# Thermal roughening of a singular facet: from capillary waves to Ni(110)

## Model and conventions

A singular facet is a surface parallel to a low-index lattice plane. Its height $h(\mathbf r)$ above a reference plane of area $A$ is assigned the energy

$$H=\int d^2r\left[\frac{G_0}{2}(\nabla h)^2-V\cos(ph)\right],\qquad p=\frac{2\pi}{d}.\tag{1}$$

Here $d$ is the layer spacing and $G_0$ is the bare stiffness, which sets the cost of a slope. The lattice potential, of amplitude $V>0$, favours heights that are whole multiples of $d$. Both $G_0$ and $V$ are energies per area.

The premises are classical thermal equilibrium at temperature $T$, no net deposition or evaporation, small slopes, $A\to\infty$, and wave numbers below a cutoff $\Lambda$. Two dimensionless couplings are used:

$$x_0=\frac{\pi k_BT}{G_0d^2},\qquad y_0=\frac{Va^2}{2k_BT},$$

where $a$ is a microscopic length fixed in Problem 1. We take $y_0\ll1$ and work to second order in it.

The height-difference variance is $C(r)=\langle[h(\mathbf r)-h(0)]^2\rangle$. The facet is called **smooth** if $C$ stays bounded as $r\to\infty$, and **rough** if it grows without bound.

## Problem 1. Fluctuations without the lattice potential

*Find $C(r)$ at large $r$ for $V=0$.*

**Solution.** Write $h=A^{-1/2}\sum_{\mathbf q}h_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. The energy becomes $\tfrac12\sum_{\mathbf q}G_0q^2|h_{\mathbf q}|^2$, and equipartition gives

$$\langle|h_{\mathbf q}|^2\rangle=\frac{k_BT}{G_0q^2}.\tag{2}$$

Summing the modes and integrating over the direction of $\mathbf q$,

$$C(r)=2\int\frac{d^2q}{(2\pi)^2}\frac{k_BT}{G_0q^2}(1-\cos\mathbf q\cdot\mathbf r)=\frac{k_BT}{\pi G_0}\int_0^\Lambda\frac{1-J_0(qr)}{q}\,dq,$$

where $J_0$ is the Bessel function of order zero. For $\Lambda r\gg1$ the last integral tends to $\ln(\Lambda r/2)+\gamma_E$, with $\gamma_E$ Euler's constant. Defining $a=2e^{-\gamma_E}/\Lambda$, we obtain

$$C(r)=\frac{k_BT}{\pi G_0}\ln\frac ra=\frac{d^2}{\pi^2}\,x_0\ln\frac ra.\tag{3}$$

Without the lattice potential the surface is rough at every $T>0$.

## Problem 2. Fluctuations weaken the lattice potential

*Average over the shortest waves, so that the cutoff length grows to $ae^{\ell}$. Find how the running coupling $y(\ell)$ changes, to first order in $y$.*

**Solution.** Let $x(\ell)$ and $y(\ell)$ be the couplings at scale $ae^\ell$, starting from $x_0$ and $y_0$. Split the height into a slow part $h_s$ and a fast part $h_f$, which holds the modes between $\Lambda e^{-\delta\ell}$ and $\Lambda$. By (2),

$$\langle h_f^2\rangle=\int_{\Lambda e^{-\delta\ell}}^{\Lambda}\frac{q\,dq}{2\pi}\frac{k_BT}{G_0q^2}=\frac{k_BT}{2\pi G_0}\,\delta\ell.$$

A Gaussian variable $\phi$ of zero mean obeys $\langle e^{i\phi}\rangle=e^{-\langle\phi^2\rangle/2}$. Therefore

$$\langle\cos p(h_s+h_f)\rangle_f=e^{-p^2\langle h_f^2\rangle/2}\cos ph_s=e^{-x_0\delta\ell}\cos ph_s.$$

The amplitude $V$ is multiplied by $e^{-x_0\delta\ell}$, while the cell area $a^2$ is multiplied by $e^{2\delta\ell}$. Repeating the step at each scale gives

$$\frac{dy}{d\ell}=(2-x)\,y.\tag{4}$$

The pinning energy per cell, measured against $k_BT$, shrinks with scale for $x>2$ and grows for $x<2$.

## Problem 3. The lattice potential stiffens the surface

*Impose a small mean slope $\mathbf u$. Define the renormalized stiffness $G$ by the free-energy cost $Gu^2/2$ per area as $u\to0$. Find $G$ to second order in $y_0$ for $x_0>2$, and deduce the flow of $x$.*

**Solution.** Put $h=\mathbf u\cdot\mathbf r+w$, with $w$ periodic at the boundaries. The lattice term of $H/k_BT$ is

$$-\frac{y_0}{a^2}\int d^2r\,\left(e^{iph}+e^{-iph}\right).$$

Its first-order average vanishes, because $\langle w^2\rangle$ diverges as $A\to\infty$. At second order the products of exponentials with opposite signs survive. By (3), such a pair at separation $r$ has the weight

$$\left\langle e^{ip[w(\mathbf r)-w(0)]}\right\rangle=e^{-p^2C(r)/2}=(r/a)^{-2x_0}.$$

As the short-distance convention, we use this weight for all $r>a$ and count closer pairs as part of $G_0$. The second-order term of $F/k_BT$ is minus half the mean square of the lattice term, and there are two orderings of the signs. The slope-dependent free energy is thus

$$\frac{F(\mathbf u)}{Ak_BT}=\frac{G_0u^2}{2k_BT}-\frac{y_0^2}{a^4}\int_{r>a}d^2r\,\left(\frac ra\right)^{-2x_0}\cos(p\,\mathbf u\cdot\mathbf r).$$

The angular average of the cosine is $1-p^2u^2r^2/4+\dots$ Collecting the $u^2$ terms, with $\rho=r/a$,

$$\frac{G}{k_BT}=\frac{G_0}{k_BT}+\pi p^2y_0^2\int_1^\infty\rho^{3-2x_0}\,d\rho.$$

Multiply by $d^2/\pi$ and define $x_\infty=\pi k_BT/(Gd^2)$:

$$\frac1{x_\infty}=\frac1{x_0}+4\pi^2y_0^2\int_1^\infty\rho^{3-2x_0}\,d\rho.\tag{5}$$

The integral equals $1/(2x_0-4)$ and diverges as $x_0\to2$, so we take it one shell at a time. The part $1<\rho<e^{\delta\ell}$ adds $4\pi^2y_0^2\,\delta\ell$ to $1/x_0$. Rescaling $\rho$ restores the remainder to its original form, with $y_0^2$ multiplied by $e^{(4-2x_0)\delta\ell}$, in agreement with (4). Hence

$$\frac{d}{d\ell}\frac1x=4\pi^2y^2,\qquad\text{or}\qquad\frac{dx}{d\ell}=-4\pi^2x^2y^2.\tag{6}$$

The running stiffness, proportional to $1/x$, increases with scale.

## Problem 4. The roughening temperature

*Solve (4) and (6) for the trajectories and locate the boundary between the rough and smooth states.*

**Solution.** Dividing the two equations gives $d(2\pi^2y^2)/dx=(x-2)/x^2$. Integration shows that

$$D=2\pi^2y^2-f(x),\qquad f(x)=\frac2x+\ln\frac x2-1,\tag{7}$$

is constant along the flow. The function $f$ has its minimum $f(2)=0$, and near it $f\simeq(x-2)^2/8$. There are two cases.

**Rough state: $x_0>2$ and $D\le0$.** The coupling $x$ falls until $y$ has decayed to zero, at the value $x_\infty\ge2$ that solves

$$f(x_\infty)=f(x_0)-2\pi^2y_0^2.\tag{8}$$

At long distances the surface is that of Problem 1, with $G$ in place of $G_0$.

**Smooth state: $x_0\le2$ or $D>0$.** Here $x$ ends up below 2, and $y$ grows until the expansion ends. We take a coupling of order one to mean that the height is confined to one well of the cosine. Expanding about that well adds a positive constant to the denominator of (2), and $C(r)$ then stays bounded.

The boundary is the trajectory $D=0$ with $x_0>2$. In terms of the bare parameters, the roughening temperature $T_R$ solves

$$f(x_0)=2\pi^2y_0^2.\tag{9}$$

On this trajectory (8) gives $x_\infty=2$, which by the definition of $x_\infty$ means

$$\boxed{k_BT_R=\frac{2Gd^2}{\pi}}\tag{10}$$

The stiffness in (10) is the renormalized one, taken as $T\to T_R$ from above. The amplitude $V$ and the length $a$ enter through $G$.

## Problem 5. Height variance and diffraction at the transition

*Find $C(r)$ at $T_R$. Then find the diffraction profile for $T\ge T_R$ when adjacent layers scatter in anti-phase.*

**Solution.** To leading order in $y$, each shell of modes contributes to (3) with the stiffness of its own scale:

$$C(r)\simeq\frac{d^2}{\pi^2}\int_0^{L}x(\ell)\,d\ell,\qquad L=\ln\frac ra.$$

On the boundary trajectory near $x=2$, equation (7) gives $x-2=4\pi y$. To leading order in $x-2$, equation (6) becomes $dx/d\ell=-(x-2)^2$, with the solution

$$x-2=\frac{x_0-2}{1+(x_0-2)\ell}.$$

Integrating over $\ell$,

$$C(r)\simeq\frac{d^2}{\pi^2}\Big\{2L+\ln\big[1+(x_0-2)L\big]\Big\}.\tag{11}$$

The ratio of the second term to the first tends to zero as $L\to\infty$, so at $T_R$

$$\boxed{C(r)\sim\frac{2d^2}{\pi^2}\ln\frac ra}\tag{12}$$

The coefficient contains neither $G_0$ nor $V$. Above $T_R$ it takes the larger value $d^2x_\infty/\pi^2$.

For diffraction, assume kinematic (single) scattering and Gaussian height fluctuations at long distances. With perpendicular momentum transfer $q_z$, the profile is the two-dimensional Fourier transform of

$$\left\langle e^{iq_z[h(\mathbf r)-h(0)]}\right\rangle=e^{-q_z^2C(r)/2}\propto r^{-\eta}.$$

At the anti-phase condition $q_z=\pi/d$,

$$\eta=\frac{x_\infty}{2}=\frac{\pi k_BT}{2Gd^2}.\tag{13}$$

Let $q_\parallel$ be the in-plane distance from the centre of the reflection. Substituting $s=q_\parallel r$ in the transform gives an intensity proportional to $q_\parallel^{\eta-2}$ for $\eta<2$ and small $q_\parallel$. At $T_R$ we have $\eta=1$, and the profile falls as $1/q_\parallel$, apart from a logarithmic factor from the second term of (11). Above $T_R$, the exponent of the profile gives $G$ through (13).

## Problem 6. A model of Ni(110)

*Represent Ni(110) by an unreconstructed, solid (110) face of a face-centred cubic metal, described by one height field. Use the following assumed, temperature-independent parameters; the results belong to this model and are not measured properties of nickel.*

| Assumed parameter | Value |
|---|---|
| Cubic lattice constant $a_{\rm lat}$ | 0.35 nm |
| Bare stiffness $G_1$ along $[1\bar10]$ | 2.0 J/m² |
| Bare stiffness $G_2$ along $[001]$ | 1.2 J/m² |
| Lattice potential $V$ | 0.005 J/m² |
| Cutoff length $a$ | 0.35 nm |

*Find $T_R$, the stiffness at $T_R$, the root-mean-square height difference over 100 nm at $T_R$, and the anti-phase exponent at 1250, 1350 and 1500 K.*

**Solution.**

**Layer spacing.** The atoms lie at $(a_{\rm lat}/2)(n_1,n_2,n_3)$, with integers of even sum. Their heights along $[110]$ are $a_{\rm lat}(n_1+n_2)/(2\sqrt2)$, and $n_1+n_2$ can be any integer. Hence $d=a_{\rm lat}/(2\sqrt2)$, which is 0.124 nm.

**Anisotropy.** The gradient energy density is $\tfrac12[G_1(\partial_1h)^2+G_2(\partial_2h)^2]$. The change of coordinates

$$r_1'=r_1(G_2/G_1)^{1/4},\qquad r_2'=r_2(G_1/G_2)^{1/4}$$

preserves area and turns it into the isotropic form of (1), with $G_0=\sqrt{G_1G_2}$, or 1.55 J/m². We take the cutoff to be circular in these coordinates and measure $r$ in them.

**Transition.** Inserting the bare stiffness in (10) gives the limit for $V\to0$, a temperature $T_0$ of 1094 K. At finite $V$, the coupling $x_0=2T/T_0$ rises with temperature while $y_0$ falls as $1/T$. Since $f$ increases for $x>2$, equation (9) has a single root above $T_0$.

Solving it numerically gives $x_0$ = 2.245 and $y_0$ = 0.0181, which meets the premise of weak coupling. The roughening temperature $T_R=x_0T_0/2$ is **1228 K**.

The renormalized stiffness there is $G=G_0x_0/2$, or 1.74 J/m². The lattice potential raises both the stiffness and the transition temperature by 12 % over $G_0$ and $T_0$.

**Height difference.** At $T_R$ the coefficient $2d^2/\pi^2$ in (12) is 0.00310 nm². Over 100 nm, the leading logarithm gives $\sqrt C$ = 0.132 nm, or 1.07 layer spacings. Keeping both terms of (11) gives 0.137 nm.

**Above the transition.** Equation (8) gives $x_\infty$, from which $G=G_0x_0/x_\infty$ and $\eta=x_\infty/2$ follow.

| $T$ (K) | $x_0$ | $y_0$ | $x_\infty$ | $G$ (J/m²) | $\eta$ |
|---|---|---|---|---|---|
| 1228 | 2.245 | 0.0181 | 2 | 1.74 | 1 |
| 1250 | 2.286 | 0.0177 | 2.142 | 1.65 | 1.07 |
| 1350 | 2.468 | 0.0164 | 2.395 | 1.60 | 1.20 |
| 1500 | 2.743 | 0.0148 | 2.698 | 1.57 | 1.35 |

On heating through these temperatures, $G$ falls towards $G_0$ and $\eta$ rises. On cooling, the anti-phase exponent of the model surface reaches 1 at 1228 K, and below that temperature the lattice potential pins the facet.

The plot below shows $\eta=x_\infty/2$ from (8) between $T_R$ and 1500 K for the assumed parameters, together with the value $x_0/2$ that the same surface would have for $V=0$. Far above the transition the two curves are close, because the lattice potential adds little to the stiffness. Near $T_R$ the exponent bends down steeply to 1, while the value for $V=0$ is still 1.12.

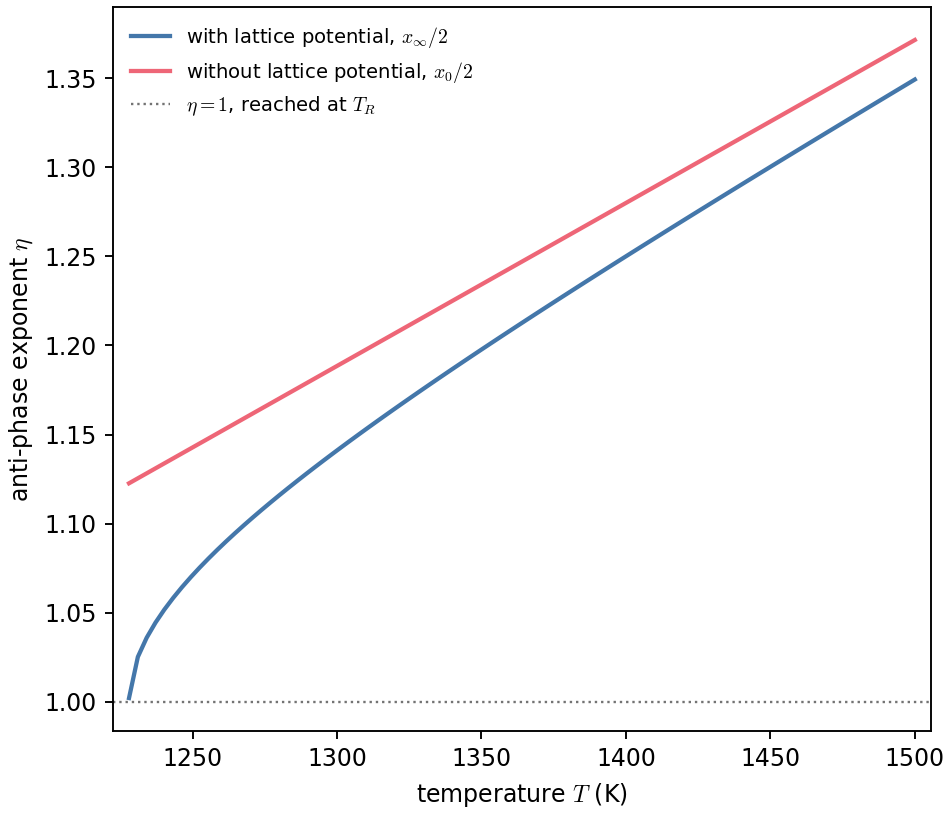

